# Dopant-number variance from independent diffusion

The number $n$ of arsenic atoms in a volume $V$ of a fin transistor is treated as a random integer. Angle brackets denote the average over an ensemble of devices with the same geometry and anneal, and $C(\mathbf r,t)$ is the ensemble-mean concentration. Every atom in $V$ is counted, whatever its electrical state. The mean, the variance and, for $\mu>0$, the Fano factor are

$$\mu=\langle n\rangle=\int_V C\,d^3r,\qquad \sigma^2=\langle n^2\rangle-\mu^2,\qquad F=\frac{\sigma^2}{\mu}.$$

The results rest on three premises.

1. Each atom moves under a law that does not depend on the number or positions of the others, and the paths of different atoms are statistically independent.
2. Atoms are neither created nor lost during the anneal, and the walls reflect them.
3. The source is laid down at $t=0$. A *fixed* population has a set number of atoms, each with a given starting point or with one drawn independently from its own distribution. In a *Poisson* population the total number is Poisson distributed, and the starting points are drawn independently from a common distribution.

## A fin of four cells

Take a segment of a silicon fin with length $2\ell$ along $x$, height $2\ell$ along $z$ and width $W$ along $y$. Cuts at $x=\ell$ and $z=\ell$ divide it into four cells of volume $v=\ell^2W$. Two cells in each of two directions form the smallest rectangular lattice on which an atom diffuses in two dimensions. Label the cells $(\alpha,\beta)$, with $\alpha=0$ for the source and $\alpha=1$ for the extension, and with $\beta=0$ for the lower half and $\beta=1$ for the upper half. The device volume $V$ is the upper extension cell $(1,1)$.

An atom hops at rate $w$ to each of the two cells that share a face with its own. To relate $w$ to a constant diffusivity $D$, write Fick's law as a difference between cell centres. The mean current through a face of area $\ell W$ is $D\,\ell W\,\Delta C/\ell$, and $\Delta C=\Delta\langle n\rangle/v$, so

$$w=\frac{D}{\ell^2}.$$

Collect the occupation probabilities of one atom in a column $\mathbf u$, in the order $(0,0),(0,1),(1,0),(1,1)$. It obeys

$$\frac{d\mathbf u}{dt}=Q\,\mathbf u,\qquad Q=w\begin{pmatrix}-2&1&1&0\\1&-2&0&1\\1&0&-2&1\\0&1&1&-2\end{pmatrix}.\tag{1}$$

With $\mathbb 1$ the $2\times2$ unit matrix, the rate matrix splits into one term for each direction:

$$Q=K\otimes\mathbb 1+\mathbb 1\otimes K,\qquad K=w\begin{pmatrix}-1&1\\1&-1\end{pmatrix}.$$

The two terms commute. The matrix $K$ has eigenvalue $0$ on the symmetric vector and $-2w$ on the antisymmetric one. Hence

$$e^{Qt}=T\otimes T,\qquad T=\begin{pmatrix}1-a&a\\a&1-a\end{pmatrix},\qquad a(t)=\frac{1-e^{-2wt}}{2}.\tag{2}$$

The crossing probability $a$ is the probability that, along one direction, the atom is found at time $t$ in the half opposite to its starting half. It rises from $0$ toward $1/2$.

An atom that starts in the upper source cell is in $V$ if it has changed halves along $x$ and is in its starting half along $z$. An atom that starts in the lower source cell must have changed halves in both directions. Their probabilities of being in $V$ at time $t$ are

$$p_1=a(1-a),\qquad p_2=a^2,\qquad p_1+p_2=a.\tag{3}$$

## Three sources with the same mean concentration

### Source A: one atom in each source cell

Two atoms are the fewest that can have unequal probabilities. By independence, the probability of each of their 16 joint configurations is a product of one-atom probabilities. Grouping the configurations by the number in $V$ gives

$$P_0=(1-p_1)(1-p_2),\qquad P_1=p_1+p_2-2p_1p_2,\qquad P_2=p_1p_2.\tag{4}$$

The first two moments are $\mu=P_1+2P_2=a$ and $\langle n^2\rangle=P_1+4P_2=a+2p_1p_2$. Subtracting $\mu^2=(p_1+p_2)^2$ leaves

$$\sigma_A^2=p_1(1-p_1)+p_2(1-p_2)=a-a^2\left[(1-a)^2+a^2\right].\tag{5}$$

The Fano factor is

$$F_A=1-a+2a^2-2a^3.\tag{6}$$

Its derivative, $dF_A/da=-6(a-\tfrac13)^2-\tfrac13$, is negative. Thus $F_A$ falls monotonically during the anneal, from $1$ as $t\to0$ to $3/4$ as $t\to\infty$. In the late limit each atom occupies each cell with probability $1/4$, so that $\mu=1/2$ and $\sigma_A^2=3/8$.

### Source B: two atoms placed at random

Keep the total at two, but put each atom independently into either source cell with probability $1/2$. This is again a fixed population. Both atoms now have the probability $\bar p=(p_1+p_2)/2=a/2$ of being in $V$, so $n$ is binomial, with mean $a$ and variance

$$\sigma_B^2=2\bar p(1-\bar p)=a\left(1-\frac a2\right)=\sigma_A^2+\frac{(p_1-p_2)^2}{2}.\tag{7}$$

The last term is the variance added by the random placement. It equals $a^2(1-2a)^2/2$ and vanishes at late times, when $p_1$ and $p_2$ become equal.

### Source C: a Poisson number of atoms

Keep the random placement, and let the total $N$ be Poisson distributed with mean $\Lambda$. At given $N$ the count is binomial with probability $\bar p$. Averaging over $N$ gives

$$P_n=\sum_{N=n}^{\infty}\frac{e^{-\Lambda}\Lambda^N}{N!}\binom Nn\bar p^{\,n}(1-\bar p)^{N-n}
=\frac{e^{-\Lambda}(\Lambda\bar p)^n}{n!}\sum_{m=0}^{\infty}\frac{[\Lambda(1-\bar p)]^m}{m!},$$

where $m=N-n$. The remaining sum is $e^{\Lambda(1-\bar p)}$, so

$$P_n=e^{-\Lambda\bar p}\,\frac{(\Lambda\bar p)^n}{n!}.\tag{8}$$

The count is Poisson distributed at every time, and its variance equals its mean $\Lambda\bar p$. The choice $\Lambda=2$ puts one atom on average in each source cell and gives $\sigma_C^2=\mu=a$.

The law of total variance, applied by conditioning on $N$, separates the two contributions:

$$\sigma^2=\langle N\rangle\,\bar p(1-\bar p)+\bar p^{\,2}\operatorname{Var}N.\tag{9}$$

Source B has $\operatorname{Var}N=0$. Source C has $\operatorname{Var}N=2$, which adds $2\bar p^{\,2}=a^2/2$. Random placement and random total together therefore add

$$\frac{(p_1-p_2)^2}{2}+\frac{(p_1+p_2)^2}{2}=p_1^2+p_2^2,$$

which is the amount by which Eq. (5) falls short of the mean.

All three sources have the same initial mean occupations. Because Eq. (1) is linear, they have the same mean concentration in every cell at every later time. Their variances differ, so the mean concentration does not by itself determine the variance.

## Numbers for the model

Assume $\ell$ = 10 nm, $W$ = 5 nm and $D$ = 10⁻¹⁴ cm²/s. These are model parameters, and all the numbers below are results of the model. The cell volume is 500 nm³, one atom per cell corresponds to 2.00 × 10¹⁸ cm⁻³, and the hop rate is 0.0100 s⁻¹. Equations (2), (3), (5) and (6) give the following course of the anneal.

| $t$ (s) | $p_1$ | $p_2$ | $\mu=\sigma_C^2=a$ | $\sigma_A^2$ | $F_A$ |
|---|---|---|---|---|---|
| 10 | 0.0824 | 0.00821 | 0.0906 | 0.0838 | 0.924 |
| 50 | 0.216 | 0.0999 | 0.316 | 0.259 | 0.821 |
| 100 | 0.245 | 0.187 | 0.432 | 0.337 | 0.780 |
| 300 | 0.250 | 0.249 | 0.499 | 0.374 | 0.751 |

At $t$ = 50 s the three sources share the mean 0.316 and have these distributions.

| Source | $P_0$ | $P_1$ | $P_2$ | $P_{n\ge3}$ | $\sigma^2$ |
|---|---|---|---|---|---|
| A | 0.706 | 0.273 | 0.0216 | 0 | 0.259 |
| B | 0.709 | 0.266 | 0.0250 | 0 | 0.266 |
| C | 0.729 | 0.230 | 0.0364 | 0.00416 | 0.316 |

Now place $M$ atoms in each source cell. The count is a sum of $M$ independent copies of the count from source A, so $\mu=Ma$ and $\sigma^2=M\sigma_A^2$, and Eq. (6) is unchanged. The Poisson source with the same mean has $\Lambda=2M$ and $\sigma^2=Ma$.

Assume $M$ = 20, a source concentration $C_0=M/v$ of 4.00 × 10¹⁹ cm⁻³. After 50 s the volume $V$ holds 6.32 atoms on average. The standard deviation is 2.28 for the fixed source and 2.51 for the Poisson source.

The probability that $V$ contains no arsenic is $[(1-p_1)(1-p_2)]^M$ for the fixed source and $e^{-Ma}$ for the Poisson source. Since $1-p\le e^{-p}$, the first cannot exceed the second. Their values here are 9.34 × 10⁻⁴ and 0.00180.

## The general statement

Let $G(\mathbf r,t|\mathbf r')$ be the probability density at $\mathbf r$ for an atom that started at $\mathbf r'$. It is the Green function of the linear diffusion equation with reflecting walls, in a region of any shape.

**Fixed population.** If atom $i$ has the starting density $f_i$, it is in $V$ at time $t$ with probability

$$p_i(t)=\int_V d^3r\int d^3r'\,G(\mathbf r,t|\mathbf r')\,f_i(\mathbf r').$$

Write $n=\sum_{i=1}^N X_i$, where $X_i$ is $1$ if atom $i$ is in $V$ and $0$ otherwise. Because $X_i^2=X_i$, the variance of $X_i$ is $p_i-p_i^2$. Independence removes the covariances between different atoms, and therefore

$$\mu=\sum_i p_i,\qquad \sigma^2=\sum_i p_i(1-p_i)=\mu-\sum_i p_i^2\le\mu.\tag{10}$$

Equality requires every $p_i$ to vanish. Equations (5) and (7) are the cases $N=2$ with unequal and with equal probabilities. With $\bar p=\mu/N$, Eq. (10) can be rearranged as

$$\sigma^2=\mu(1-\bar p)-\sum_i(p_i-\bar p)^2,$$

which extends the difference between sources A and B to any $N$. Together with $\sum_i p_i^2\le\mu\max_i p_i$, it gives the bounds

$$1-\max_i p_i\le F\le1-\bar p.\tag{11}$$

The variance from a fixed source thus approaches the Poisson value when the largest $p_i$ tends to zero. For source A at 50 s the bounds are 0.784 and 0.842, and $F_A$ = 0.821 lies between them.

The inequality in Eq. (10) needs premise 1. Two atoms that move as a bound pair, and are in $V$ together with probability $p$, give $n=0$ or $2$. Then $\mu=2p$, $\sigma^2=4p(1-p)$ and $F=2(1-p)$, which exceeds $1$ for $p<1/2$.

**Poisson population.** The mean total is $\Lambda=\int C(\mathbf r',0)\,d^3r'$, taken to be finite, and the common starting density is $C(\mathbf r',0)/\Lambda$. Each atom is in $V$ with probability

$$\bar p=\frac1\Lambda\int_V d^3r\int d^3r'\,G(\mathbf r,t|\mathbf r')\,C(\mathbf r',0)=\frac1\Lambda\int_V C(\mathbf r,t)\,d^3r.$$

The sum leading to Eq. (8) used no property of the four cells, so it applies with this $\bar p$. The count is Poisson distributed at every time, with

$$\sigma^2=\mu=\int_V C(\mathbf r,t)\,d^3r.\tag{12}$$

## The same fin with continuous diffusion

Let the atoms obey $\partial_tC=D\nabla^2C$ in the whole three-dimensional segment, each starting uniformly distributed over its source cell. The Green function of the box is a product of three one-dimensional kernels. The kernel along $y$ integrates to $1$, because $V$ spans the full width. Along $x$, and likewise along $z$, the reflecting walls give

$$g(x,t|x')=\frac1{2\ell}+\frac1\ell\sum_{k=1}^\infty\cos\frac{k\pi x}{2\ell}\,\cos\frac{k\pi x'}{2\ell}\;e^{-k^2\pi^2Dt/4\ell^2}.$$

The cosine integrates to $(2\ell/k\pi)\sin(k\pi/2)$ over the first half of the interval and to the opposite value over the second half. Averaging $x'$ over the first half and integrating $x$ over the second gives the crossing probability

$$a_c(t)=\frac12-\frac4{\pi^2}\sum_{k\ \mathrm{odd}}\frac{e^{-k^2\pi^2Dt/4\ell^2}}{k^2}.\tag{13}$$

By the mirror symmetry of the interval, the reverse crossing has the same probability. The product form of $G$ then gives $p_1=a_c(1-a_c)$ and $p_2=a_c^2$. Equation (10) reduces to $M$ times Eq. (5) with $a$ replaced by $a_c$, and Eq. (12) gives $\sigma^2=Ma_c$. For $M$ = 20 and $t$ = 50 s the two descriptions compare as follows.

| Quantity | Four cells | Continuum |
|---|---|---|
| Crossing probability | 0.316 | 0.382 |
| Mean, equal to the Poisson variance | 6.32 | 7.64 |
| Variance with $M$ atoms in each source cell | 5.19 | 6.10 |
| Fano factor of that fixed source | 0.821 | 0.798 |
| $\sigma/\mu$, fixed source (%) | 36.0 | 32.3 |
| $\sigma/\mu$, Poisson source (%) | 39.8 | 36.2 |

At this time the continuum has the larger crossing probability, and hence the larger mean and, by Eq. (6), the smaller Fano factor for the fixed source. The two descriptions differ in how the crossing probability depends on time. At equal crossing probability they have the same $p_1$ and $p_2$, and therefore the same distribution of $n$. In both, the Fano factor tends to $3/4$ at late times for the fixed source and equals $1$ throughout the anneal for the Poisson source.

Equation (6), with $a$ or $a_c$ as the crossing probability, gives the Fano factor of source A throughout the anneal; it is plotted against time for $\ell$ = 10 nm and $D$ = 10⁻¹⁴ cm²/s, together with $F=1-a/2$ for source B from Eq. (7). The continuum curve leaves the Poisson value $1$ earlier than the four-cell curve, and the random placement of source B raises $F$ only slightly above that of source A. All three curves approach $3/4$, while the Poisson source stays at $1$.

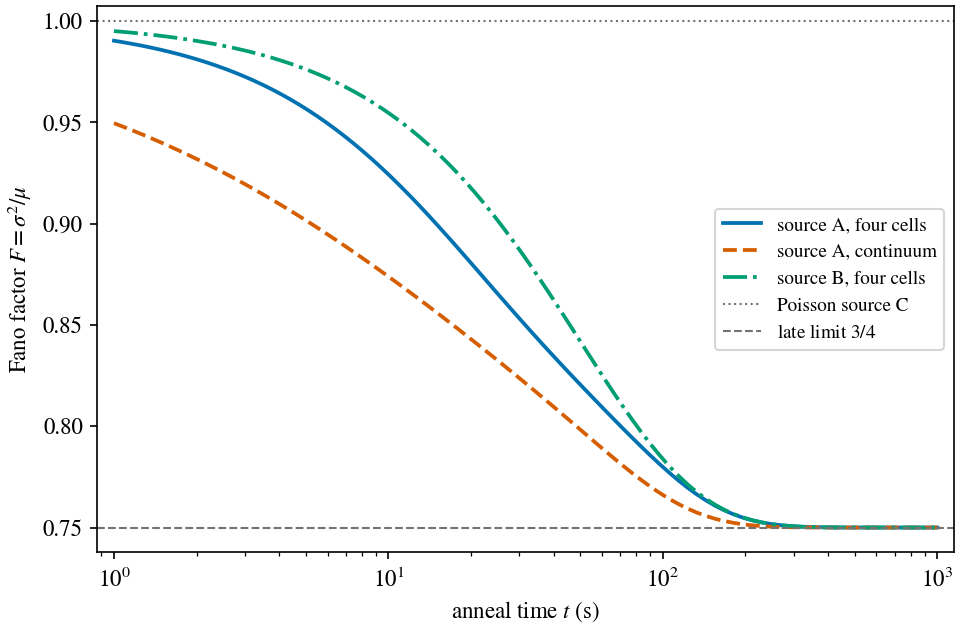

